Metropolis-adjusted Langevin moves and the 0.574 acceptance rule

1. Premises and conventions

I want to sample the density p(R) = Ψ(R)²/∫Ψ² dR, where R collects d Cartesian electron coordinates and Ψ is real, positive and differentiable. The drift velocity is v = ∇ ln Ψ. I work in atomic units, so lengths are in bohr and the time step τ, which is the variance of the noise added to each coordinate, is in bohr². A prime marks a value at the proposed point, as in Ψ′ = Ψ(R′) and v′ = v(R′).

For the analysis of the step size I add three premises.

P1, product form. R splits into M blocks x₁, …, x_M of n coordinates each, so d = nM, and ln Ψ = u(x₁) + … + u(x_M) with the same function u for every block. I hold n fixed as M grows. The case n = 1 is a product of d identical one-dimensional factors; for n > 1 the coordinates inside a block may be correlated.

P2, smoothness. The function u has four continuous derivatives, those of orders two, three and four are bounded, and all moments of exp(2u) are finite. The drift then grows at most linearly with |x|.

P3, equilibrium. The current point is distributed according to p, and the noise is independent of it.

Subscripts on u denote derivatives, and repeated indices are summed over the n coordinates of a block. I write ⟨…⟩ for the average over p, E_ξ for the average over the noise at fixed position, and E for both together. The norm of a function is ‖f‖ = ⟨f²⟩^(1/2). Φ and φ are the distribution function and the density of a standard normal variable.

2. The move and its acceptance ratio

Diffusion with drift v and unit variance per unit time carries a density P with the flux vP − ½∇P. Since ∇p = 2vp, this flux vanishes for P = p. I use one Euler step of that diffusion, in all d coordinates at once, as the proposal:

R′ = R + τ v + √τ ξ,   (1)

where ξ has d independent standard normal components. With Δ = R′ − R, the proposal density is

T(R→R′) = (2πτ)^(−d/2) exp[−|Δ − τv|²/(2τ)].

I accept the proposal with probability min(1, r), where

r = p(R′) T(R′→R) / [p(R) T(R→R′)].   (2)

After a rejection the walker stays at R, and the step is counted. The accepted flow from R to R′ is p(R)T(R→R′) min(1, r), which equals the smaller of p(R)T(R→R′) and p(R′)T(R′→R). It is symmetric in the two points, so detailed balance holds and p is stationary for every τ.

The reverse move has displacement −Δ and drift v′, so its exponent is −|Δ + τv′|²/(2τ). The prefactors cancel in (2), and the exponents combine to

[|Δ − τv|² − |Δ + τv′|²]/(2τ) = −(v + v′)·Δ + (τ/2)(v² − v′²).

Adding the logarithm of p(R′)/p(R), I obtain

ln r = 2 ln(Ψ′/Ψ) − (v + v′)·(R′ − R) + (τ/2)(v² − v′²).   (3)

I write W = ln r and α(W) = min(1, e^W), so that the mean acceptance is A_d = E α(W). Under P1 each term of (3) is a sum over blocks. Hence W = w₁ + … + w_M, where w is (3) evaluated for one block. By P3 these M contributions are independent and identically distributed.

3. A symmetry of the log ratio

Let q(x, x′) be the joint density of the current and the proposed point of a block. By (2), e^w = q(x′, x)/q(x, x′), so exchanging the two points reverses the sign of w. Exchanging the integration variables in the average of a function G gives

E G(w) = E[e^w G(−w)],   (4)

whenever the average exists. The same argument applies to W.

I first choose G(w) = w e^w/(1 + e^w) = ½w[1 + tanh(w/2)]. For this function e^w G(−w) = −G(w), so (4) forces E G = 0, that is,

E w = −E[w tanh(w/2)].

The derivative of y − tanh y is tanh² y, which is at most y². Therefore |y − tanh y| ≤ |y|³/3, and with y = w/2 I get

|E w + ½ E w²| ≤ E w⁴/24.   (5)

This bound lets me find the mean of w from its second moment.

Next I choose for G the indicator of W > 0. Equation (4) then says that the average of e^W over the region W < 0, counted as zero elsewhere, equals Prob(W > 0). The region W ≥ 0 contributes its own probability to the acceptance, so

A_d = Prob(W ≥ 0) + Prob(W > 0).   (6)

4. The log ratio is of order τ^(3/2)

For one block I follow u along the proposed displacement and set g(t) = u(x + tΔ) for 0 ≤ t ≤ 1. The slopes dg/dt at the two ends are v·Δ and v′·Δ. Two integrations by parts give

∫₀¹ t(1 − t) (d³g/dt³) dt = (v + v′)·Δ − 2[g(1) − g(0)].

The right side is the negative of the first two terms of (3). For the third term I use the fact that the derivative of ½v² along the segment is u_i u_ij Δ_j. Together these give

w = −∫₀¹ t(1 − t) u_ijk Δ_i Δ_j Δ_k dt − τ ∫₀¹ u_i u_ij Δ_j dt,   (7)

with the derivatives of u taken at x + tΔ.

Now Δ = √τ ξ + τv. The first integral contains three factors of Δ, and the second term contains one factor of Δ and one of τ, so both start at τ^(3/2). To extract that order I replace Δ by √τ ξ, move the derivatives to x, and use ∫₀¹ t(1 − t) dt = 1/6:

w = τ^(3/2) C + τ² η,
C = −(1/6) u_ijk ξ_i ξ_j ξ_k − u_i u_ij ξ_j.   (8)

Each replacement costs a further factor √τ. By P2 and the mean value theorem, |η| is bounded for τ ≤ 1 by a polynomial in |x| and |ξ| that does not depend on τ. All moments of η are therefore bounded as τ → 0. Since C is odd in ξ, E_ξ C = 0 at every x.

To find the variance of C, I split the cubic term with the Hermite polynomial

H_ijk = ξ_i ξ_j ξ_k − δ_ij ξ_k − δ_ik ξ_j − δ_jk ξ_i.

This gives C = −(1/6) u_ijk H_ijk − (½u_iij + u_i u_ij) ξ_j. The local kinetic energy of the block is

Θ = −½ e^(−u) ∇² e^u = −½(u_ii + u_i u_i),

and its derivative along coordinate j is −(½u_iij + u_i u_ij). Thus

C = −(1/6) u_ijk H_ijk + ξ·∇Θ.

By Wick's theorem for Gaussian averages, H_ijk is uncorrelated with every component of ξ. The same theorem gives E_ξ(u_ijk H_ijk)² = 6 u_ijk u_ijk, because three indices can be paired with three others in six ways. I define K² as the variance of C per coordinate:

K² = E C²/n = (1/n) ⟨(1/6) u_ijk u_ijk + |∇Θ|²⟩.   (9)

K is positive. If the first term vanished, u would be quadratic, with a negative definite Hessian because exp(2u) is normalisable. Then ∇Θ would be the negative of that Hessian applied to v, which does not vanish identically.

For a one-dimensional factor with coordinate z I can simplify (9). Integration by parts with the weight exp(2u) gives, for a function g that is polynomially bounded together with its derivative,

⟨u_z g⟩ = −½⟨dg/dz⟩.   (10)

Expanding the square in (9) gives

K² = ⟨(5/12) u_zzz² + u_z u_zz u_zzz + u_z² u_zz²⟩.

With g = u_z u_zz², equation (10) turns the last term into −½⟨u_zz³⟩ − ⟨u_z u_zz u_zzz⟩. The mixed terms cancel, leaving

K² = (5/12)⟨u_zzz²⟩ − ½⟨u_zz³⟩   for n = 1.   (11)

Returning to general n, I read from (8) that E w⁴ = O(τ⁶). The second moment follows from (8) and (9), and the mean then follows from (5):

E w² = nK²τ³ + O(τ^(7/2)),
E w = −½ nK²τ³ + O(τ^(7/2)).   (12)

5. The acceptance for many coordinates

By (12), W has variance K²dτ³ and mean −½K²dτ³ to leading order in τ. Both stay finite and nonzero as d grows if I set

τ = ℓ d^(−1/3)

with ℓ fixed. To find the limiting distribution I use (8) and E C = 0 to write

W = τ^(3/2) Σ C_m + τ² Σ (η_m − E η) + M E w,

where the sums run over the blocks.

The first term is a sum of independent, identically distributed variables of zero mean and finite variance, with a prefactor proportional to M^(−1/2). By the central limit theorem it tends to a normal variable of variance K²ℓ³. The second term has zero mean and a variance of order Mτ⁴, which is of order d^(−1/3), so it tends to zero in probability. The third term is −½K²ℓ³ + O(d^(−1/6)) by (12). Hence

W tends to a normal variable of mean −σ²/2 and variance σ², with σ² = K²ℓ³.   (13)

The function α is bounded and continuous, so A_d tends to its average over this normal law. The region W > 0 begins σ/2 standard deviations above the mean and contributes Φ(−σ/2). In the region W < 0 I complete the square:

W − (W + σ²/2)²/(2σ²) = −(W − σ²/2)²/(2σ²).

Multiplication by e^W thus produces a normal density of mean +σ²/2, whose weight below zero is again Φ(−σ/2). The limiting acceptance is

A = 2Φ(−σ/2) = 2Φ(−Kℓ^(3/2)/2).   (14)

6. A check at finite d

I can test (14) without expanding in τ by taking n = 1 and u = −z²/4, for which (11) gives K² = 1/16. The proposal is z′ = (1 − τ/2)z + √τ ξ. The first two terms of (3) cancel, leaving w = (τ/8)(z² − z′²).

As a quadratic form in the independent standard normal variables z and ξ, the difference z² − z′² has trace −τ²/4 and determinant −τ. Its eigenvalues are −μ ± √(μ² + τ), with μ = τ²/8. Rotating each pair (z, ξ) to principal axes gives

W = (τ/8)[√(μ² + τ)(Q₊ − Q₋) − μ(Q₊ + Q₋)],

where Q₊ and Q₋ are independent chi-squared variables with d degrees of freedom. The condition W > 0 is therefore equivalent to Y > μ/√(μ² + τ), where Y = (Q₊ − Q₋)/(Q₊ + Q₋).

The ratio Q₊/(Q₊ + Q₋) has a beta distribution with both parameters d/2, so Y has a density proportional to (1 − Y²)^(d/2 − 1). Changing variable to t = √d Y/√(1 − Y²) gives a density proportional to (1 + t²/d)^(−(d + 1)/2), which is Student's distribution with d degrees of freedom. The threshold becomes t > √d τ^(3/2)/8, and this equals σ/2 with σ² = K²dτ³. Calling Student's distribution function F_d, I find from (6)

A_d = 2F_d(−σ/2).   (15)

For this Gaussian, (15) holds at every d and τ. It reproduces (14) because F_d tends to Φ as d → ∞.

7. From acceptance to decorrelation

To choose ℓ I need the rate at which the chain forgets its position. Let S be the one-step operator, so that (Sf)(R) is the expected value of f after one step from R. Jensen's inequality and the stationarity of p give ‖Sf‖ ≤ ‖f‖.

I take an observable f of the first block that is an eigenfunction of the generator L of the diffusion:

Lf = ½∇²f + v·∇f = −λf,   λ > 0.

I assume that f and its first three derivatives are polynomially bounded, and I normalise it to ‖f‖ = 1. Integration by parts gives ⟨Lf⟩ = 0, so f has zero mean, and its autocorrelation after k steps is ρ(k) = ⟨f S^k f⟩.

First I show that the acceptance becomes independent of the position. Let V = W − w₁ be the log ratio of the other blocks, which has the same limit (13) as W, and let a_d(R) = E_ξ α(V). I draw two proposals from the same R, with independent noises and log ratios V₁ and V₂. The decomposition of section 5 applies to both. Their leading terms are uncorrelated, because the covariance per block is proportional to ⟨(E_ξ C)²⟩ = 0. By the central limit theorem in two dimensions, V₁ and V₂ become independent normal variables. Hence

⟨a_d²⟩ = E[α(V₁)α(V₂)] → A²,   ⟨a_d⟩ → A,

and so ‖a_d − A‖ → 0.

Next I evaluate one step:

Sf − f = E_ξ{[f(x₁′) − f(x₁)] α(W)}.

The slope of α lies between 0 and 1, so |α(W) − α(V)| ≤ |w₁|. The bracket is of order τ^(1/2) and w₁ is of order τ^(3/2), so replacing W by V changes the result by O(τ²) in norm. After this replacement the two factors depend on different noise components, and the average factorises. A Taylor expansion with (1) gives E_ξ[f(x₁′) − f(x₁)] = τLf + O(τ^(3/2)). Therefore Sf − f = −λτ a_d f + O(τ^(3/2)). Since a_d and f depend on different blocks, ‖(a_d − A)f‖ = ‖a_d − A‖, and I arrive at

Sf = (1 − λAτ) f + τ e_d,   with ‖e_d‖ → 0.   (16)

Finally I iterate (16). Neither S nor, for small τ, the factor 1 − λAτ increases the norm, so the errors at most add:

‖S^k f − (1 − λAτ)^k f‖ ≤ kτ ‖e_d‖.

If d → ∞ with kτ tending to a fixed time t, the right side vanishes and ρ(k) tends to exp(−λAt). The number of steps over which the autocorrelation falls by a factor e is then, to leading order,

k_c = 1/(λAτ) = d^(1/3)/(λℓA).   (17)

The step size enters through the product Aτ, the accepted diffusion time per step. Maximising this product minimises k_c for all such observables at once.

8. The optimal step

I first check that no other scaling of a vanishing step gives a larger product. Let τ tend to zero in any way, so that ℓ = τd^(1/3) may vary with d. Equations (6) and (12), with Chebyshev's inequality, give

A_d ≤ 2 Prob(W ≥ 0) ≤ 2 Var W/(E W)² = 8[1 + o(1)]/(K²dτ³).

Since also A_d ≤ 1, the quantity d^(1/3) τA_d is bounded both by ℓ and by 8[1 + o(1)]/(K²ℓ²). It tends to zero if ℓ → 0 or ℓ → ∞, whereas at fixed ℓ it has the positive limit ℓA. The best step therefore scales as d^(−1/3).

It remains to maximise ℓA. With y = σ/2, equation (13) gives ℓ = (2y/K)^(2/3), so ℓA is a constant times y^ν Φ(−y) with ν = 2/3. I keep ν general for use in section 9. Setting the derivative with respect to y to zero gives

y φ(y)/Φ(−y) = ν.   (18)

The ratio Φ(−y)/φ(y) equals ∫₀^∞ exp(−yt − t²/2) dt, which decreases with y. The left side of (18) therefore rises monotonically from zero to infinity, and there is one root. It is the maximum, because y^ν Φ(−y) is positive and vanishes at both ends of the range.

For ν = 2/3 the root is y = 0.5618, so σ = 1.124, and

A_opt = 0.574,
τ_opt = 1.08 K^(−2/3) d^(−1/3),
k_c = 1.61 K^(2/3) d^(1/3)/λ.   (19)

K does not appear in (18), so the optimal acceptance is the same for every Ψ that satisfies P1 and P2, in equilibrium and in the limit d → ∞. By (14), A decreases monotonically with ℓ. In this limit I can therefore find the optimal step without knowing K, by adjusting τ until the mean acceptance is 0.574.

9. The random walk for comparison

Without drift the proposal is R′ = R + √τ ξ. Its density is symmetric, so for one block

w = 2[u(x′) − u(x)] = 2√τ v·ξ + τη,

with a new remainder η whose moments are again bounded. The variance per coordinate of the leading coefficient is

I = 4⟨v·v⟩/n = −2⟨u_ii⟩/n,

where the second form follows from (10) applied to each coordinate. The derivation of (4) and (5) did not use the form of the proposal, so E w² = nIτ and E w = −½nIτ, up to terms of order τ^(3/2).

The finite limit now requires τ = ℓ/d. The summed remainders have a variance of order Mτ², which tends to zero. The argument of section 5 then gives a normal W of mean −σ²/2 and variance σ² = Iℓ, and again A = 2Φ(−σ/2).

In section 7 one step changes. Here w₁ is of order √τ, so it contributes at order τ when multiplied by the change in f. Let b(V) be the slope of α, equal to e^V for V < 0 and to zero for V > 0. I write α(W) = α(V) + w₁b(V) plus a remainder. The remainder divided by w₁ is bounded and tends to zero in probability, because the limiting law of V has no weight at the jump of b.

The average of b is the integral over W < 0 from section 5, namely Φ(−σ/2) = A/2. Since E_ξ(v·ξ) = 0, the argument with two proposals shows that the noise averages of α(V) and b(V) tend in norm to A and A/2. Multiplying by the Taylor expansion of f and averaging gives

Sf − f = τ[A · ½∇²f + (A/2) · 2v·∇f] + o(τ) = τA Lf + o(τ).

Thus (16) holds again, and k_c = 1/(λAτ) = d/(λℓA). Now ℓ = (2y)²/I, so the optimum is the root of (18) with ν = 2, which is y = 1.191. For the random walk I find

A_opt = 0.234,
τ_opt = 5.67/(I d),
k_c = 0.754 I d/λ.   (20)

The Langevin chain decorrelates in a number of steps proportional to d^(1/3), and the random walk in a number proportional to d. The difference comes from (7): the drift removes the terms of order τ^(1/2) and τ from ln r.

The decorrelation rate has a broad maximum for both moves, at A = 0.574 for the Langevin move and at A = 0.234 for the random walk, so a small error in tuning the acceptance costs little. I plot the rate 1/k_c, proportional to y^ν Φ(−y), against A = 2Φ(−y) in the limit d → ∞. Each curve is divided by its own maximum, which removes K, I, d and λ, so the equal heights do not mean equal speeds.

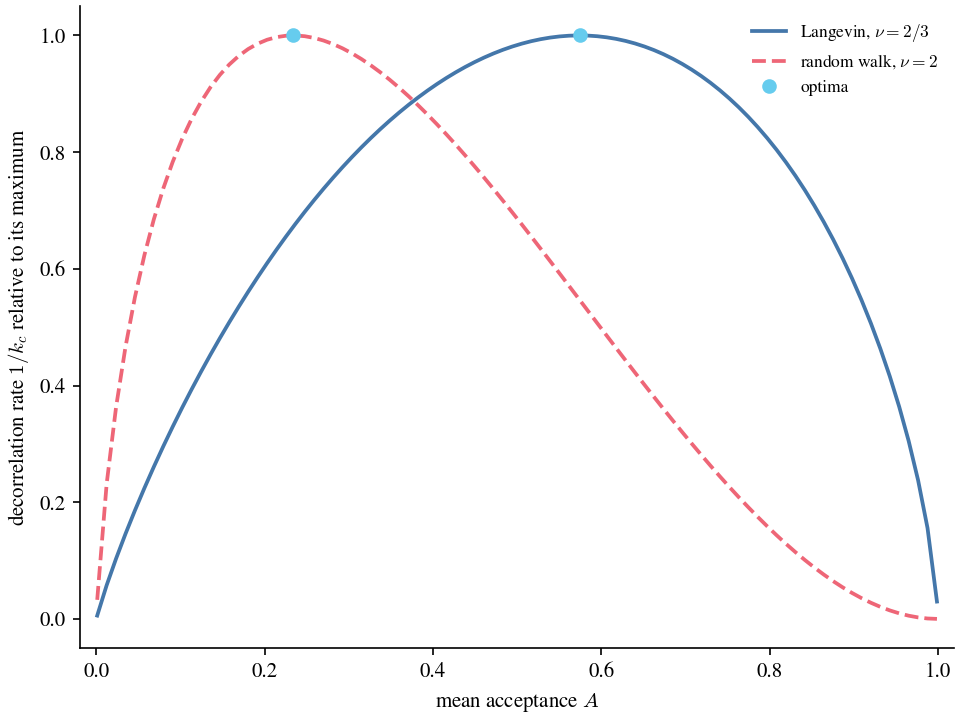

10. Illustration: a nodeless H₂ singlet with a Jastrow factor

I place two protons at ±D/2 on the z axis, whose unit vector is e_z, and two electrons at r₁ and r₂, a distance r₁₂ apart. My model trial function is a Heitler–London combination of Gaussian orbitals times a Jastrow factor that favours separated electrons:

ψ = [g₊(r₁)g₋(r₂) + g₋(r₁)g₊(r₂)] exp(βr₁₂²),
g±(r) = exp(−ζ|r ∓ (D/2)e_z|²).

This function is positive and symmetric under exchange, so with the antisymmetric spin function it is a nodeless singlet. I choose forms without cusps in order to satisfy P2. A cusp term proportional to an interparticle distance r would make u_ijk u_ijk grow as r^(−4) near r = 0, and the average in (9) would diverge as ∫r^(−2) dr.

The assumed parameters are D = 1.4 bohr, ζ = 0.4 bohr⁻² and β = 0.05 bohr⁻². The numbers below belong to this model.

I change to the coordinates X = (r₁ + r₂)/√2 and s = (r₁ − r₂)/√2. The transformation is orthogonal, so it preserves the form of the proposal (1). The two orbital products share the factor exp[−ζ(|X|² + |s|²)] and differ by the factors exp(±κs_z), where κ = √2 ζD. Since r₁₂² = 2|s|², I get

u = ln ψ = −ζ|X|² − γ|s|² + ln cosh(κs_z) + constant,

with γ = ζ − 2β = 0.300 bohr⁻² and κ = 0.792 bohr⁻¹. As γ is positive and the derivatives of ln cosh are bounded, P2 holds.

Here u is a sum of six one-dimensional terms. C is then a sum of six independent terms of zero mean, and their variances add. By (11), each of the three components of X contributes 4ζ³ to 6K², and each of the two transverse components of s contributes 4γ³. Their contributions to 6I are 4ζ and 4γ respectively.

For the axial coordinate, which I abbreviate as z = s_z, the derivatives are

u_zz = −2γ + κ² sech²(κz),
u_zzz = −2κ³ sech²(κz) tanh(κz).

Its weight is exp(−2γz²) cosh²(κz), with integral ½√(π/(2γ)) [1 + exp(κ²/(2γ))]. Numerical integration of (11) with this weight gives the axial contribution K_z² = 0.0556 bohr⁻⁶. In ⟨u_zz⟩ the factor sech² cancels the cosh² of the weight, so the axial contribution to 6I is

I_z = 4γ − 4κ²/[1 + exp(κ²/(2γ))] = 0.547 bohr⁻².

Per coordinate I therefore have

K² = (12ζ³ + 8γ³ + K_z²)/6 = 0.173 bohr⁻⁶,
I = (12ζ + 8γ + I_z)/6 = 1.29 bohr⁻².

To meet P1 I take M independent copies of the molecule, moved together and accepted or rejected together, so that n = 6 and d = 6M. My observable is the dipole moment of one molecule along its bond, which is proportional to X_z. The drift of this coordinate is −2ζX_z, so LX_z = −2ζX_z and λ = 2ζ = 0.800 bohr⁻².

For Langevin moves at acceptance 0.574, equation (19) gives τ_opt = 1.94 d^(−1/3) bohr² and k_c = 1.12 d^(1/3). For the random walk at acceptance 0.234, equation (20) gives τ_opt = 4.39/d bohr² and k_c = 1.22 d. Evaluating these leading terms at three sizes, with τ in bohr², I find:

M = 100: Langevin τ = 0.230, k_c = 9.47; random walk τ = 0.00732, k_c = 730.
M = 800: Langevin τ = 0.115, k_c = 18.9; random walk τ = 9.15 × 10⁻⁴, k_c = 5840.
M = 6400: Langevin τ = 0.0575, k_c = 37.9; random walk τ = 1.14 × 10⁻⁴, k_c = 4.68 × 10⁴.

Each eightfold increase in the number of molecules doubles the Langevin decorrelation time and multiplies that of the random walk by eight. The ratio of the two step counts is 1.08 d^(2/3), which for 6400 molecules is a factor of 1230 in favour of the Langevin move.